# Two barriers from one contact: the C-V and I-V gap

**Lecturer:** For a rectifying nickel contact on n-type 4H-SiC, capacitance and current define two barrier heights. We shall derive their difference twice:

$$\phi_{CV}-\phi_{IV}=\left[\frac{q^3N\psi}{8\pi^2\varepsilon_s^3}\right]^{1/4}+\frac{q s^2}{2kT}.$$

Here $q>0$ is the elementary charge, $N$ the density of ionised donors and $\varepsilon_s$ the full permittivity, vacuum factor included. Barriers are in volts, measured from the metal Fermi level up to the conduction-band edge. The band bending $\psi$ is the laterally averaged one, without image force, at the bias of the current reading. The width $s$ is the standard deviation, in volts, of the local barrier tops.

**Student:** A contact has one barrier. If two methods disagree, one of them is wrong.

**Lecturer:** They answer different questions, as their definitions show. Let forward bias $V$ be positive and let $V_n$ be the distance from Fermi level to band edge in the neutral bulk, in volts. For an abrupt depletion edge, the line of $1/C^2$ against $V$ reaches zero at $V_{int}$, and

$$\phi_{CV}=V_{int}+V_n .$$

The current barrier is defined at a single bias $V\neq0$ by

$$J=A^*T^2e^{-q\phi_{IV}/kT}\left(e^{qV/kT}-1\right),$$

with a known Richardson constant $A^*$. The first definition concerns charge at the depletion edge, the second concerns flux over the barrier top.

**Student:** And "small-scale" disorder is small compared with what?

**Lecturer:** With the depletion width $W$. Split the lateral variation into waves of wave number $\kappa$, and let $x_m$ be the depth of the barrier top below the metal. The premise is $\kappa W\gg1$ together with $\kappa x_m\ll1$.

## First route: solve for the potential, then integrate

**Lecturer:** Put the metal at $x=0$ and let $B(x,y)$ be the band-edge height in volts. In the depleted layer the charge density is $qN$, and since electron energy has the opposite sign to electrostatic potential, $\nabla^2B=qN/\varepsilon_s$. A solution with mean interface height $\bar\phi$ is

$$B=\bar\phi-Ex+\frac{qN}{2\varepsilon_s}x^2+\sum_\kappa b_\kappa e^{-\kappa x}\cos(\kappa y+\theta_\kappa).$$

Each wave satisfies Laplace's equation, so the sum adds no charge. At $x=W$ the waves have shrunk by $e^{-\kappa W}$. We drop them there, which leaves a flat depletion edge.

**Student:** So the edge doesn't know about the disorder. What fixes $E$?

**Lecturer:** The mean slope vanishes at $W$, so $E=qNW/\varepsilon_s$. The mean height falls by $\psi$ between $0$ and $W$, so

$$\psi=EW-\frac{qNW^2}{2\varepsilon_s}=\frac{qNW^2}{2\varepsilon_s},\qquad E=\sqrt{\frac{2qN\psi}{\varepsilon_s}} .$$

The charge per area is $qNW$. Differentiating it with respect to $\psi$ gives $C=\varepsilon_s/W$, hence

$$\frac1{C^2}=\frac{2\psi}{q\varepsilon_sN},\qquad \psi=\bar\phi-V_n-V .$$

The line reaches zero at $V_{int}=\bar\phi-V_n$, and the definition returns $\phi_{CV}=\bar\phi$.

**Student:** You left out the image force. It lowers the barrier, so it should lower the capacitance barrier too.

**Lecturer:** The image force acts on an electron in transit. It isn't part of the mean potential that the donor charge and the interface build up, and the capacitance line came from that potential alone.

Now follow an electron in transit. At distance $x$ from the metal, its image has charge $+q$ and lies $2x$ away. The attraction is $q^2/[4\pi\varepsilon_s(2x)^2]$. Bringing the electron from far away to $x$ gives the energy

$$U=-\int_x^\infty\frac{q^2}{16\pi\varepsilon_sz^2}\,dz=-\frac{q^2}{16\pi\varepsilon_sx}.$$

In volts this is $-a/x$, with $a=q/(16\pi\varepsilon_s)$. Near the metal we drop the term in $x^2$, whose ratio to $Ex$ is $x/(2W)$. Without disorder the profile is then

$$B_0(x)=\bar\phi-Ex-\frac ax .$$

Its slope $-E+a/x^2$ vanishes at $x_m=\sqrt{a/E}$. The second derivative $-2a/x_m^3$ is negative, so this is a maximum, and its height is $\bar\phi-\Delta$ with

$$\Delta=Ex_m+\frac a{x_m}=2\sqrt{aE}=\left[\frac{q^3N\psi}{8\pi^2\varepsilon_s^3}\right]^{1/4}.$$

The last step raises $2\sqrt{aE}$ to the fourth power: $16a^2E^2=16\cdot\dfrac{q^2}{256\pi^2\varepsilon_s^2}\cdot\dfrac{2qN\psi}{\varepsilon_s}$.

**Student:** Now put the waves back. They change the local field, so $\Delta$ should differ from patch to patch.

**Lecturer:** To first order that change is already counted if we evaluate the waves in the right plane. Call their sum at depth $x_m$ by the name $\delta$. Because $B_0$ is stationary at $x_m$, a displacement of the top changes its height in second order. To first order the local top is therefore

$$\phi_{top}=\bar\phi-\Delta+\delta .$$

Take $\delta$ to be Gaussian with mean zero and standard deviation $s$. That fixes the meaning of $s$: it belongs to the plane of the tops.

**Student:** Half the patches are higher and half are lower. The current should average back to the mean barrier.

**Lecturer:** Test it on a pair of equal patches at $+d$ and $-d$. With $\beta=q/kT$, their mean emission factor is $\cosh(\beta d)$, which exceeds 1. The low patch gains more than the high patch loses.

For all patches in parallel, with the same $A^*$, the definition of $\phi_{IV}$ gives

$$e^{-\beta\phi_{IV}}=e^{-\beta(\bar\phi-\Delta)}\int_{-\infty}^{\infty}\frac{e^{-\delta^2/2s^2}}{s\sqrt{2\pi}}e^{-\beta\delta}\,d\delta .$$

Complete the square in the exponent:

$$-\frac{\delta^2}{2s^2}-\beta\delta=-\frac{(\delta+\beta s^2)^2}{2s^2}+\frac{\beta^2s^2}{2}.$$

The shifted Gaussian integrates to 1, so the integral equals $e^{\beta^2s^2/2}$. Taking the logarithm and dividing by $-\beta$,

$$\phi_{IV}=\bar\phi-\Delta-\frac{\beta s^2}{2}.$$

Subtract this from $\phi_{CV}=\bar\phi$ and the result stands.

## Second route: charge balance, a bound and a differential equation

**Student:** I'd trust it more if you reached it without that potential, that maximum or that Gaussian integral.

**Lecturer:** Then we start from lateral averages. Let the depletion edge lie at depth $W(y)$, whatever its shape, and write $\langle\cdot\rangle$ for an average over the contact area. Averaging Poisson's equation over a wide contact removes the lateral derivatives. Multiply what remains by $x$ and integrate by parts from the metal to the neutral bulk:

$$\psi=\int_0^\infty x\,\frac{d^2\langle B\rangle}{dx^2}\,dx=\frac{qN}{\varepsilon_s}\left\langle\int_0^{W}x\,dx\right\rangle=\frac{qN}{2\varepsilon_s}\langle W^2\rangle .$$

The charge per area is $Q=qN\langle W\rangle$. Small-scale disorder supplies the premise $\langle W^2\rangle=\langle W\rangle^2$, so

$$Q=\sqrt{2q\varepsilon_sN\psi},\qquad C=\frac{dQ}{d\psi}=\sqrt{\frac{q\varepsilon_sN}{2\psi}} .$$

Thus $1/C^2$ is proportional to the mean band bending. It vanishes where $V=\bar\phi-V_n$, and again $\phi_{CV}=\bar\phi$.

**Student:** What would wide patches do to this step?

**Lecturer:** Patches much wider than $W$ act as capacitors in parallel, each with its own band bending $\psi_{loc}$, so $C$ is the average of $\sqrt{q\varepsilon_sN/(2\psi_{loc})}$. That function is convex, so by Jensen's inequality the average exceeds its value at the mean band bending. The capacitance barrier would then no longer be the plain mean.

Next comes the image energy, this time from charging work. Let the charge at distance $x$ grow from $0$ to $-q$. When it has reached $-\lambda$, the charge induced on the metal produces the potential $\lambda/(8\pi\varepsilon_sx)$ at its position. The work is

$$U=-\int_0^q\frac{\lambda}{8\pi\varepsilon_sx}\,d\lambda=-\frac{q^2}{16\pi\varepsilon_sx}.$$

**Student:** An electron and its image at separation $2x$ have interaction energy $-q^2/(8\pi\varepsilon_sx)$. You've lost a factor of two.

**Lecturer:** That larger energy belongs to two independently fixed charges. Here the induced charge grows along with the electron's charge, and the integral over $\lambda$ supplies the factor $\tfrac12$.

By Gauss's law the mean interface field is $E=Q/\varepsilon_s$. Together, field and image reduce the band edge at depth $x$ by $Ex+a/x$. Write this sum as

$$Ex+\frac ax=2\sqrt{aE}+\left(\sqrt{Ex}-\sqrt{\frac ax}\right)^2 .$$

The square is never negative and vanishes at one depth. The smallest reduction on the path, which sets the barrier top, is therefore $\Delta=2\sqrt{aE}$. No derivative was needed. Inserting $a$ and $E=Q/\varepsilon_s$,

$$\Delta=\sqrt{\frac{qE}{4\pi\varepsilon_s}}=\sqrt{\frac{q}{4\pi\varepsilon_s^2}\sqrt{2q\varepsilon_sN\psi}}=\left[\frac{q^3N\psi}{8\pi^2\varepsilon_s^3}\right]^{1/4}.$$

**Student:** And the disorder without completing a square?

**Lecturer:** Take as premise that the tops lie at $\bar\phi-\Delta+\delta$, with a Gaussian density $p(\delta)$ of mean zero and standard deviation $s$. Define $M(\beta)=\langle e^{-\beta\delta}\rangle$ and treat $\beta$ as a variable while $p$ stays fixed. The Gaussian obeys $\delta\,p=-s^2\,dp/d\delta$. Integration by parts then gives

$$\frac{dM}{d\beta}=-\int\delta\,p\,e^{-\beta\delta}\,d\delta=s^2\int\frac{dp}{d\delta}\,e^{-\beta\delta}\,d\delta=\beta s^2M .$$

The boundary terms vanish because $p$ falls faster than any exponential grows. With $M(0)=1$, the solution is $\ln M=\beta^2s^2/2$.

The parallel current defines $\phi_{IV}=\bar\phi-\Delta-(\ln M)/\beta$. Substituting $\ln M$ and $\beta=q/kT$,

$$\phi_{CV}-\phi_{IV}=\Delta+\frac{\ln M}{\beta}=\left[\frac{q^3N\psi}{8\pi^2\varepsilon_s^3}\right]^{1/4}+\frac{qs^2}{2kT}.$$

## Numbers for the nickel contact

**Student:** Put in a doping of 10¹⁶ cm⁻³, a disorder width of 80 mV and 400 K.

**Lecturer:** We also need a permittivity and a band bending. I assume a relative permittivity of 10 and a band bending of 1.5 V, so the numbers describe a model of the nickel contact on 4H-SiC. The results are these:

| Quantity | Value |
|---|---|
| Depletion width $W$ | 407 nm |
| Mean interface field $E$ | 73.7 kV/cm |
| Depth of barrier top $x_m$ | 2.21 nm |
| Image-force term | 32.6 mV |
| Disorder term | 92.8 mV |
| Total gap | 125 mV |

The disorder term is the larger one in this model. Restoring the dropped term in $x^2$ and locating the maximum numerically changes the image-force term by −0.0443 mV.

The barrier difference $\phi_{CV}-\phi_{IV}$ is plotted with its two terms against the disorder width $s$, at 400 K, a doping of 10¹⁶ cm⁻³, a relative permittivity of 10 and a band bending of 1.5 V. Without disorder only the image-force term remains, and the disorder term then grows as $s^2$ and overtakes it at $s=$ 47.4 mV.

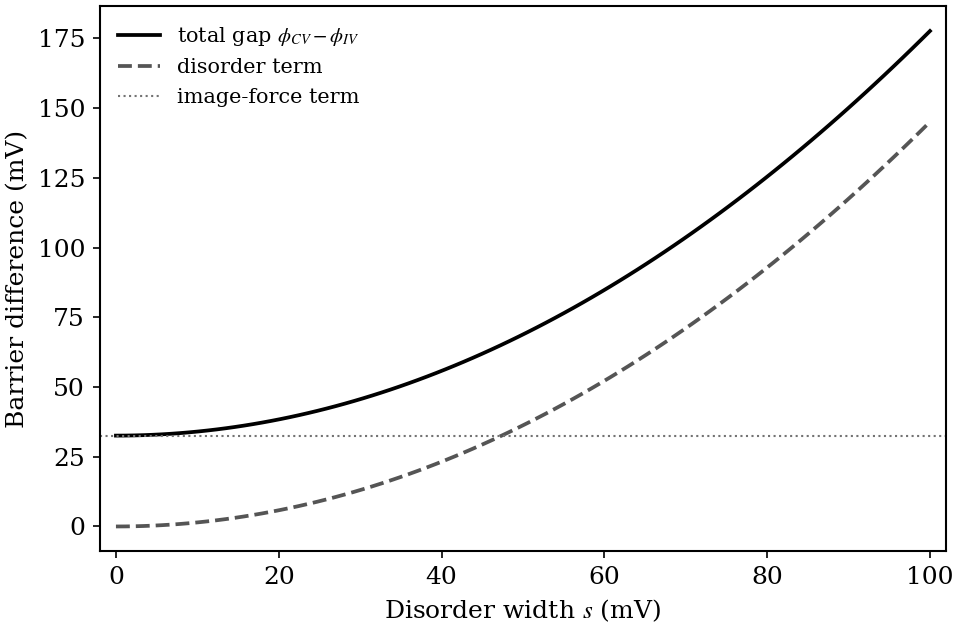

**Student:** I still object to the two length conditions. If the waves die before the depletion edge, why are they alive at the barrier top?

**Lecturer:** Because the two depths differ so much. Assume a single wave number with $\kappa W=$ 4. Between the top and the metal the wave changes by a factor $e^{-\kappa x_m}$, here 0.979. At the depletion edge the factor is $e^{-\kappa W}$, here 0.0183.

**Student:** The current prefers deep patches, though. Does first order survive there?

**Lecturer:** Completing the square told us which patches matter. The current is distributed over $\delta$ as a Gaussian centred at $-\beta s^2$, which is −186 mV here. For a patch of that depth, at a minimum of the wave, the profile without the term in $x^2$ is

$$\bar\phi-Ex-\frac ax+\delta e^{-\kappa(x-x_m)} .$$

Its numerical maximum lies 0.285 mV above the first-order value $\bar\phi-\Delta+\delta$. That shift is less than a hundredth of the gap.

**Student:** How much of the contact lies below that centre?

**Lecturer:** The area fraction is $\tfrac12\,\mathrm{erfc}(\beta s/\sqrt2)$, or 1.01 percent. Since the current distribution is symmetric about its centre, half of the current passes through this area.

**Student:** Then a small contact may contain hardly any of those patches.

**Lecturer:** We can count how many patches are required. For $m$ independent patches of equal area, the relative variance of the mean emission factor is

$$\frac1m\left[\frac{M(2\beta)}{M(\beta)^2}-1\right]=\frac{e^{\beta^2s^2}-1}{m}.$$

A relative standard deviation of one tenth requires $m=100\,(e^{\beta^2s^2}-1)$, which is 2.17 × 10⁴ patches. The averages in both routes presuppose a contact with many patches in this sense.

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** The shared premises are:

- The donors are uniform and fully ionised, the depletion edge is abrupt, and no other charge follows the capacitance signal.
- The mean height $\bar\phi$ is independent of bias.
- Electrons cross by thermionic emission, without tunnelling, and their quasi-Fermi level is flat from the bulk to every barrier top.
- All patches conduct in parallel with the same $A^*$, and there are enough of them to represent the Gaussian.
- The metal is a perfect conductor for the image force, and the image permittivity equals the static one.

**Student:** And where do they part?

**Lecturer:** The first route assumes a potential built from decaying waves, with $\kappa W\gg1$ and $\kappa x_m\ll1$, and fluctuations weak enough for a first-order shift of the top. From these it derives both the flat depletion edge and the local height $\bar\phi-\Delta+\delta$.

The second route needs no wave form. It assumes directly that the depletion depth has no lateral variance and that the tops are distributed about $\bar\phi-\Delta$ with mean deviation zero. It leaves open which microscopic disorder meets those conditions.

**Student:** Suppose the crossing electron feels a different permittivity $\varepsilon_i$.

**Lecturer:** Then $a$ contains $\varepsilon_i$, while $E$ keeps $\varepsilon_s$. The same product $2\sqrt{aE}$ becomes

$$\Delta=\left[\frac{q^3N\psi}{8\pi^2\varepsilon_i^2\varepsilon_s}\right]^{1/4}.$$

**Student:** My last objection is the abrupt edge. At this temperature $kT/q$ is 34.5 mV, and you ignored the electrons that spill into the depleted layer.

**Lecturer:** Include them through a Boltzmann factor. With $u$ the local band bending, the first integral of Poisson's equation is

$$E^2=\frac{2qN}{\varepsilon_s}\int_0^\psi\left(1-e^{-qu/kT}\right)du=\frac{2qN}{\varepsilon_s}\left[\psi-\frac{kT}{q}\left(1-e^{-q\psi/kT}\right)\right].$$

For $q\psi\gg kT$ we drop the last exponential. Then $C=\varepsilon_s\,dE/d\psi=qN/E$, and

$$\frac1{C^2}=\frac{2}{q\varepsilon_sN}\left(\psi-\frac{kT}{q}\right).$$

The intercept moves to $V_{int}=\bar\phi-V_n-kT/q$. With these electrons included, the definition must read $\phi_{CV}=V_{int}+V_n+kT/q$, which again returns $\bar\phi$. In the image-force term $\psi$ becomes $\psi-kT/q$, a change of −0.189 mV in our model.

**Student:** So the correction matters in reading the intercept. Can I separate the two parts of the gap by measurement?

**Lecturer:** Yes, with two temperatures, provided $s$ and $N$ stay the same and the bias is adjusted to keep $\psi$ fixed. The image-force term then cancels from the difference of the gaps $G_1$ at $T_1$ and $G_2$ at $T_2$:

$$s^2=\frac{2k}{q}\,\frac{G_2-G_1}{1/T_2-1/T_1}.$$

In our model, cooling from 400 K to 300 K raises the gap from 125 mV to 156 mV. Inserting these two gaps returns $s=$ 80 mV, and subtracting $qs^2/(2kT)$ from either gap leaves the image-force term.